# Response of the average sign of a frustrated spin triangle

## Problem

Spins $1/2$ on a finite lattice have the Hamiltonian

$$H=\sum_{\langle ij\rangle}\Big[J^z_{ij}S^z_iS^z_j+\tfrac12J^{xy}_{ij}\big(S^+_iS^-_j+S^-_iS^+_j\big)\Big]-h\sum_iS^z_i .$$

The spin operators are dimensionless, each bond is counted once, positive couplings are antiferromagnetic, and $\beta=1/k_BT$. The partition function $Z=\mathrm{Tr}\,e^{-\beta H}$ is sampled with world lines in continuous imaginary time, in the basis of product states of the $S^z_i$. Every average sign below refers to this basis.

The reference system is a model of one isolated triangle of a kagome lattice. All its longitudinal and transverse couplings have the assumed value $J=$ 17 meV, the field is zero, and the temperature is 50 K. The numerical results are those of this model.

1. Show that on a bipartite lattice a common sign of the transverse couplings drops out of the weights, and obtain the Marshall sign rule.
2. Find the average sign of the triangle and evaluate it for the reference system.
3. Apply each of the following changes separately to the reference system. Predict the direction and size of the effect on the average sign by reasoning, then calculate it.
   - (a) The temperature is halved.
   - (b) The transverse coupling is halved on all bonds.
   - (c) The longitudinal coupling is switched off on all bonds.
   - (d) A field $h=g\mu_BB$ is applied, with an assumed $g=$ 2, first with $B=$ 10 T and then with $h=2J$.
   - (e) Both couplings of one bond are multiplied by $\lambda$, first with $\lambda=1/2$ and then with $\lambda=2$.
   - (f) The transverse coupling is reversed on one, two or three bonds, or a fourth spin is inserted to make a ring of four equal bonds.

## Solution to part 1: weights and the Marshall rule

Write $H=D+V$, where $D$ is diagonal in the chosen basis and $V$ contains the transverse terms. Expansion in powers of $V$ gives

$$Z=\sum_{n=0}^{\infty}\ \sum_{\substack{\alpha_0,\dots,\alpha_n\\ \alpha_n=\alpha_0}}\ \int_{0<\tau_1<\dots<\tau_n<\beta}d\tau_1\cdots d\tau_n\;e^{-\int_0^\beta D(\tau)\,d\tau}\prod_{k=1}^{n}\langle\alpha_k|(-V)|\alpha_{k-1}\rangle .$$

Here $D(\tau)$ is the diagonal energy of the basis state occupied at time $\tau$, and the condition $\alpha_n=\alpha_0$ closes the world lines. Each matrix element is a vertex: it exchanges two antiparallel spins on a bond and contributes $-J^{xy}_{ij}/2$. The exponential is positive, so a configuration with $n_{ij}$ vertices on bond $ij$ has the sign

$$\sigma=\prod_{\langle ij\rangle}\big(-\operatorname{sgn}J^{xy}_{ij}\big)^{n_{ij}} . \tag{1}$$

The absolute values of the weights are the weights of a second Hamiltonian $H_+$, in which each $J^{xy}_{ij}$ is replaced by $-|J^{xy}_{ij}|$. When configurations are drawn with these absolute weights, the average sign is

$$s=\langle\sigma\rangle=\frac{Z}{Z_+},\qquad Z_+=\mathrm{Tr}\,e^{-\beta H_+} . \tag{2}$$

Let the lowest levels of $H$ and $H_+$ be $E_0$ and $E_0^+$, with degeneracies $d$ and $d_+$. As $\beta\to\infty$ these levels dominate the traces, and

$$s\simeq\frac{d}{d_+}\,e^{-\beta\Delta},\qquad \Delta=E_0-E_0^+ . \tag{3}$$

Since $\sigma^2=1$, the variance of $\sigma$ is $1-s^2$. Measuring $s$ to a relative standard error $\epsilon$ therefore takes $M$ independent samples, with

$$M=\frac{v}{\epsilon^2},\qquad v=\frac{1-s^2}{s^2} . \tag{4}$$

The relative variance $v$ serves below as the measure of cost.

On a bipartite lattice each bond joins sublattice $A$ to the other sublattice. Each vertex then changes the number $N_A$ of up spins on $A$ by $\pm1$. Closed world lines return $N_A$ to its initial value, so the total number $n$ of vertices is even. If all transverse couplings have the same sign, Eq. (1) gives $\sigma=+1$ for either choice of that sign, and $s=1$.

The operator form of this argument uses $U=(-1)^{N_A}$, for which $UDU=D$ and $UVU=-V$. For positive transverse couplings it gives $UHU=H_+$. On a connected lattice, exchanges link any two basis states with the same total $S^z$, and the off-diagonal elements of $H_+$ are negative or zero. By the Perron–Frobenius theorem the lowest state of $H_+$ in each such sector is nondegenerate and has positive amplitudes $a(\alpha)$. The lowest state of $H$ in that sector has the amplitudes

$$\psi(\alpha)=(-1)^{N_A(\alpha)}\,a(\alpha),$$

which is the Marshall sign rule.

## Solution to part 2: the triangle

Let the three bonds have common couplings $J_z$ and $J_{xy}>0$, and put $x=\beta J_{xy}$ and $y=\beta h$.

The two fully polarised states have energies $3J_z/4\mp3h/2$. They contain no antiparallel pair, so their world lines have no vertices and their weights are positive.

In each of the sectors $S^z=\pm1/2$ one spin differs from the other two, and its position labels three states. All three have the diagonal energy $-J_z/4\mp h/2$. The exchange term is $V=(J_{xy}/2)K$, where the $3\times3$ matrix $K$ has zeros on the diagonal and ones elsewhere. The eigenvalues of $K$ are $2,-1,-1$, so the number of closed sequences of $n$ exchanges is

$$\mathrm{Tr}\,K^n=2^n+2(-1)^n .$$

This vanishes for $n=1$ and equals 6 for $n=3$. The six sequences carry the odd spin once round the triangle, from three starting sites in two directions, and they have negative weight.

The diagonal energy is constant within a sector, so the time integral gives $\beta^n/n!$ times a common Boltzmann factor. Summing over $n$ with and without the sign $(-1)^n$ gives

$$F(x)=\sum_n\frac{(-x/2)^n}{n!}\,\mathrm{Tr}\,K^n=2e^{x/2}+e^{-x},$$

$$G(x)=\sum_n\frac{(x/2)^n}{n!}\,\mathrm{Tr}\,K^n=e^{x}+2e^{-x/2}.$$

With the factor $C=2e^{\beta J_z/4}\cosh(y/2)$ taken out, the partition functions are $Z=C(F+p)$ and $Z_+=C(G+p)$, where $p$ is the weight of the polarised states. Hence

$$s=\frac{F(x)+p}{G(x)+p},\qquad p=e^{-\beta J_z}\,\frac{\cosh(3y/2)}{\cosh(y/2)}=e^{-\beta J_z}(2\cosh y-1). \tag{5}$$

The difference $G-F=4\sinh(x/2)\,[\cosh(x/2)-1]$ is positive, so $s<1$ for every $x>0$. Differentiation of Eq. (5) gives two rules of response:

$$\frac{\partial s}{\partial x}=-\frac{4\sinh^2(3x/4)+2p\,[\cosh x-\cosh(x/2)]}{(G+p)^2}<0,\qquad \frac{\partial s}{\partial p}=\frac{1-s}{G+p}>0 . \tag{6}$$

Stronger exchange lowers the sign, and more weight in the polarised states raises it. For a finite change from $p$ to $p'$ at fixed $x$,

$$s(p')-s(p)=[1-s(p)]\,\frac{p'-p}{G+p'} . \tag{7}$$

For $J_z=J_{xy}=J$ and $h=0$ we have $p=e^{-x}$ and $C=2e^{x/4}$, so that

$$s=\frac{4e^{3x/4}+4e^{-3x/4}}{2e^{5x/4}+4e^{-x/4}+2e^{-3x/4}} . \tag{8}$$

The low-temperature form follows from the levels. For $h=0$ and $J_z\ge0$, the lowest level of $H$ is $-J_z/4-J_{xy}/2$ with $d=4$, and that of $H_+$ is $-J_z/4-J_{xy}$ with $d_+=2$. Thus $\Delta=J_{xy}/2$, and Eq. (3) becomes

$$s\simeq2e^{-x/2} . \tag{9}$$

In the reference system $k_BT=$ 4.31 meV and $x_0=$ 3.95. Equation (8) gives $s_0=$ 0.2773, and Eq. (9) gives 0.2781, within one per cent of it. A fraction $(1-s_0)/2=$ 0.361 of the sampled configurations is negative. The relative variance is $v_0=$ 12.0, so a relative error $\epsilon=$ 0.01 takes 1.20 × 10⁵ independent samples.

## Solution to part 3: the changes

### (a) Temperature halved

**Reasoning.** Cooling raises $x$ and lowers $p=e^{-x}$. By Eq. (6) both changes lower the sign. According to Eq. (9), doubling $x$ multiplies $s$ by about $e^{-x_0/2}=$ 0.139. The factor $1/s^2$ in the cost then grows by about $e^{x_0}=$ 51.7. For a small change of temperature the same equation predicts the logarithmic response

$$R=\frac{d\ln s}{d\ln T}=-x\,\frac{d\ln s}{dx}\simeq\frac x2 ,$$

which is 1.97 in the reference system.

**Calculation.** At 25 K, Eq. (8) gives $s=$ 0.0387, which is 0.139 times $s_0$. The cost $v$ rises by a factor of 55.6; this includes a factor of 1.08 from the numerator of Eq. (4). Differentiating Eq. (8) at $x_0$ gives $R=$ 1.95.

Equation (8) depends on $J$ and $T$ through their ratio. Doubling $J$ at fixed temperature therefore has the same effect as halving $T$.

### (b) Transverse coupling halved

**Reasoning.** Now $x$ falls to $x_0/2$ while $p$ stays at $e^{-x_0}$, so the sign rises by Eq. (6). The energy $\Delta$ in the exponent drops from $J/2$ to $J/4$. Equation (9) predicts $s\approx2e^{-x_0/4}=$ 0.746.

**Calculation.** Equation (5) gives

$$s=\frac{2e^{x_0/4}+e^{-x_0/2}+e^{-x_0}}{e^{x_0/2}+2e^{-x_0/4}+e^{-x_0}},$$

which is 0.694, or 2.50 times $s_0$. The cost falls by a factor of 11.2.

The estimate keeps the first term of the numerator and the first term of the denominator. The remaining terms add a fraction 0.0295 to the numerator and a larger fraction 0.106 to the denominator, so the calculated sign lies below the estimate.

### (c) Longitudinal coupling switched off

**Reasoning.** The coupling $J_z$ does not appear in Eq. (1), and it shifts the six states that allow exchanges by a common energy. It acts on $s$ through the weight of the polarised states. Switching it off raises $p$ from $e^{-x_0}$ to 1, so the sign rises. The added positive weight is about 1, against a total of about $e^{x_0}$. Equation (7) then predicts an increase of about $(1-s_0)e^{-x_0}=$ 0.0140.

**Calculation.** With $p'=1$ and $G(x_0)=$ 52.0, Eq. (7) gives an increase of 0.0134, so that $s=$ 0.291. The increase in (b) is 31.2 times as large. The two changes differ because $J_{xy}$ enters the exponent $\Delta=J_{xy}/2$ and $J_z$ does not.

The opposite change is bounded. As $J_z\to\infty$ the weight $p'$ tends to zero, and the sign falls by $(1-s_0)e^{-x_0}/G(x_0)=$ 2.69 × 10⁻⁴. No increase of $J_z$ can lower it by more than this.

### (d) Longitudinal field

**Reasoning.** The field is diagonal and leaves the sign of each configuration unchanged. It multiplies $p$ by $2\cosh y-1$, which exceeds 1 for either direction of the field. The average sign therefore rises, and the response is even in $h$.

For a weak field $2\cosh y-1\simeq1+y^2$. With $p\approx e^{-x_0}$ and $G\approx e^{x_0}$, Eq. (7) predicts

$$s-s_0\approx(1-s_0)\,y^2e^{-2x_0} .$$

At 10 T the Zeeman energy is $h=$ 1.16 meV and $y=$ 0.269, so the predicted increase is 1.95 × 10⁻⁵.

At $h=2J$ we have $y=2x_0$ and $p'\approx e^{x_0}\approx G$. The polarised states then carry about half of the sampled weight. Equation (7) predicts that half of the deficit $1-s_0$ disappears, giving $s\approx(1+s_0)/2=$ 0.639.

**Calculation.** At 10 T, Eqs. (5) and (7) give an increase of 1.95 × 10⁻⁵. The condition $h=2J$ corresponds to 294 T in the model, and there $s=$ 0.637.

The field needed to remove the exponential decay follows from the level crossings. For $h\ge0$ the lower polarised level is $3J/4-3h/2$. It crosses the level $-3J/4-h/2$ of $H$ at $h=3J/2$, and the level $-5J/4-h/2$ of $H_+$ at $h=2J$. Therefore

$$\Delta=\begin{cases}J/2, & 0\le h\le 3J/2,\\ 2J-h, & 3J/2\le h\le 2J,\\ 0, & h\ge2J.\end{cases}$$

For $3J/2<h<2J$ the ground state of $H$ is a single product state, yet the sign still decays exponentially on cooling. The sampling follows $H_+$, whose ground state in this range lies in the sector $S^z=1/2$.

### (e) One bond changed

**Reasoning.** Give bond 12 the coupling $\lambda J$, keep $J$ on the other two bonds, and write $x=\beta J$. At $\lambda=0$ the triangle becomes an open chain, which is bipartite and has $s=1$. We therefore expect $\lambda=1/2$ to raise the sign.

Near $\lambda=1$ the three bonds are equivalent. To first order, changing one of them has one third of the effect of changing all three, so

$$\left.\frac{\partial\ln s}{\partial\lambda}\right|_{\lambda=1}=-\frac R3 , \tag{10}$$

which is −0.651. A slight strengthening of the bond thus lowers the sign. A finite change also splits the fourfold ground level of $H$, and its effect has to be judged from the levels.

Write $H=\lambda J\,\mathbf S_1\cdot\mathbf S_2+J\,\mathbf S_3\cdot(\mathbf S_1+\mathbf S_2)$. A singlet on bond 12 gives a doublet at $-3\lambda J/4$. A triplet on that bond gives a doublet at $(\lambda/4-1)J$ and a quartet at $(2+\lambda)J/4$. The two doublets are separated by $|1-\lambda|J$.

In each sector $S^z=\pm1/2$, with the odd spin on site 1, 2 or 3,

$$H_+=J\begin{pmatrix}-\lambda/4&-\lambda/2&-1/2\\-\lambda/2&-\lambda/4&-1/2\\-1/2&-1/2&(\lambda-2)/4\end{pmatrix}.$$

The state antisymmetric in sites 1 and 2 has the energy $\lambda J/4$. The remaining $2\times2$ block has the eigenvalues

$$-\frac J4\,(1+\lambda\pm r),\qquad r=\sqrt{(2\lambda-1)^2+8} .$$

The polarised states remain at $(2+\lambda)J/4$. Subtracting the lowest level of $H_+$ from that of $H$ gives

$$\Delta=\frac J4\,\big(r-1-2|1-\lambda|\big).$$

Since $|dr/d\lambda|=2|2\lambda-1|/r<2$, this energy rises for $\lambda<1$ and falls for $\lambda>1$. It has its maximum, $J/2$, at the equilateral point. At sufficiently low temperature, halving the bond and doubling it both raise the sign.

For the size, keep both doublets of $H$ and the lowest doublet of $H_+$:

$$s\approx\big(1+e^{-|1-\lambda|x}\big)\,e^{-\beta\Delta} .$$

For $\lambda=1/2$ we have $\Delta/J=$ 0.207 and predict $s\approx$ 0.503. For $\lambda=2$ we have $\Delta/J=$ 0.281 and predict $s\approx$ 0.337. Both predictions exceed $s_0$.

**Calculation.** With all the levels included, Eq. (2) reads

$$s(\lambda)=\frac{e^{3\lambda x/4}+e^{(1-\lambda/4)x}+2e^{-(2+\lambda)x/4}}{2e^{(1+\lambda)x/4}\cosh(rx/4)+e^{-\lambda x/4}+e^{-(2+\lambda)x/4}} .$$

This equals 1 at $\lambda=0$ and reduces to Eq. (8) at $\lambda=1$. At $x_0$ it gives $s=$ 0.499 for $\lambda=1/2$ and $s=$ 0.337 for $\lambda=2$.

Between $\lambda=1$ and $\lambda=2$ the sign first falls, as Eq. (10) requires. It reaches a minimum of 0.256 at $\lambda=$ 1.26 and regains the value $s_0$ at $\lambda=$ 1.58. Extrapolating the linear response (10) to $\lambda=2$ would give the wrong direction for the effect.

How far from the equilateral point can each prediction be trusted? The plot shows $s(\lambda)$ at $x_0=$ 3.95, with the other two bonds held at $J$, together with the estimate from the lowest doublets and the extrapolation $s_0e^{-R(\lambda-1)/3}$ of Eq. (10). The doublet estimate follows the full result closely over the whole range, including the minimum near $\lambda=$ 1.26, whereas the extrapolation holds only close to $\lambda=1$ and misses the recovery of the sign.

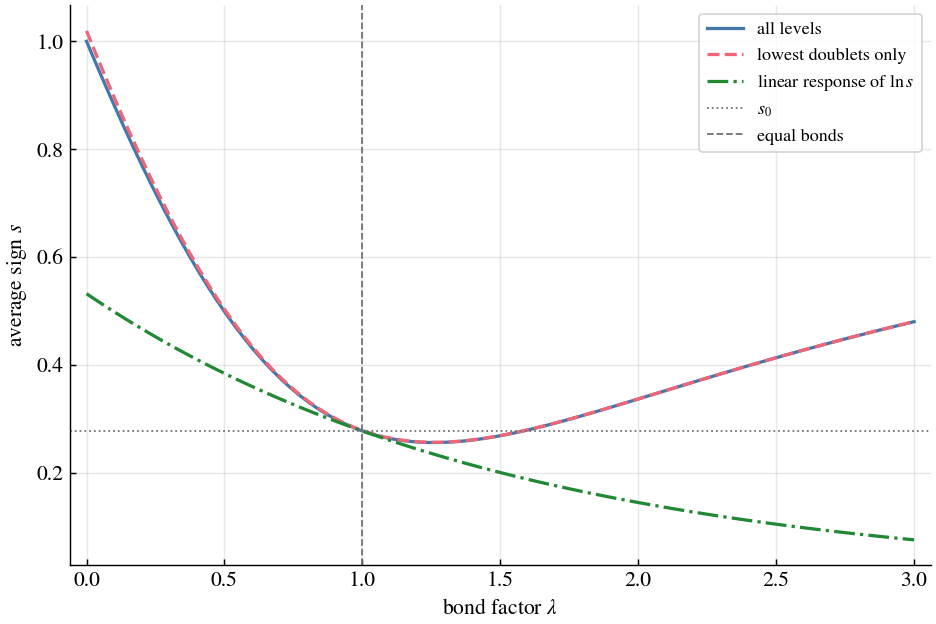

### (f) Reversed couplings and a fourth spin

**Reasoning.** In a closed configuration each spin is flipped an even number of times. On the triangle the sums $n_{12}+n_{31}$, $n_{12}+n_{23}$ and $n_{23}+n_{31}$ are therefore even, and the three vertex numbers have the same parity. Equation (1) reduces to

$$\sigma=\big[-\operatorname{sgn}\big(J^{xy}_{12}J^{xy}_{23}J^{xy}_{31}\big)\big]^{n_{12}} .$$

Reversing one or three transverse couplings makes the bracket $+1$, so the sign rises to $s=1$. Reversing two leaves the bracket and all absolute weights unchanged, so $s=s_0$. A ring of four spins is bipartite, and part 1 predicts $s=1$ at every temperature.

**Calculation.** All the triangles with reversed couplings share the same $H_+$, with $Z_+=$ 279. A rotation of spin 3 by $\pi$ about the $z$ axis reverses $J^{xy}_{23}$ and $J^{xy}_{31}$ and preserves the spectrum.

- With bond 12 reversed, the rotation turns the Hamiltonian into $H_+$, so $Z=Z_+$.
- With bonds 23 and 31 reversed, it restores the reference Hamiltonian, so $Z=$ 77.3 and $s=s_0$.
- With all three bonds reversed, the Hamiltonian is $H_+$ itself.

For the ring of four, $H=J(\mathbf S_1+\mathbf S_3)\cdot(\mathbf S_2+\mathbf S_4)$. If both pairs are triplets, total spins 0, 1 and 2 have the energies $-2J$, $-J$ and $J$. The other seven states contain a singlet pair and have zero energy. Hence

$$Z=e^{2x}+3e^{x}+7+5e^{-x},$$

which is 2840 at $x_0$. Diagonalising the $16\times16$ matrix $H_+$ gives $Z_+=$ 2840, and $s=1$.

## Collected results

| Change | Predicted $s$ | Calculated $s$ | $s-s_0$ | Cost $v$ |
|---|---|---|---|---|
| None | 0.278 | 0.277 | 0 | 12.0 |
| (a) $T$ halved | 0.0387 | 0.0387 | −0.239 | 667 |
| (b) $J_{xy}$ halved | 0.746 | 0.694 | +0.417 | 1.08 |
| (c) $J_z=0$ | 0.291 | 0.291 | +0.0134 | 10.8 |
| (d) $B=$ 10 T | 0.277 | 0.277 | +1.95 × 10⁻⁵ | 12.0 |
| (d) $h=2J$ | 0.639 | 0.637 | +0.360 | 1.46 |
| (e) $\lambda=1/2$ | 0.503 | 0.499 | +0.221 | 3.02 |
| (e) $\lambda=2$ | 0.337 | 0.337 | +0.0593 | 7.83 |
| (f) Two bonds reversed | 0.277 | 0.277 | 0 | 12.0 |
| (f) One or three bonds reversed | 1 | 1 | +0.723 | 0 |
| (f) Ring of four | 1 | 1 | +0.723 | 0 |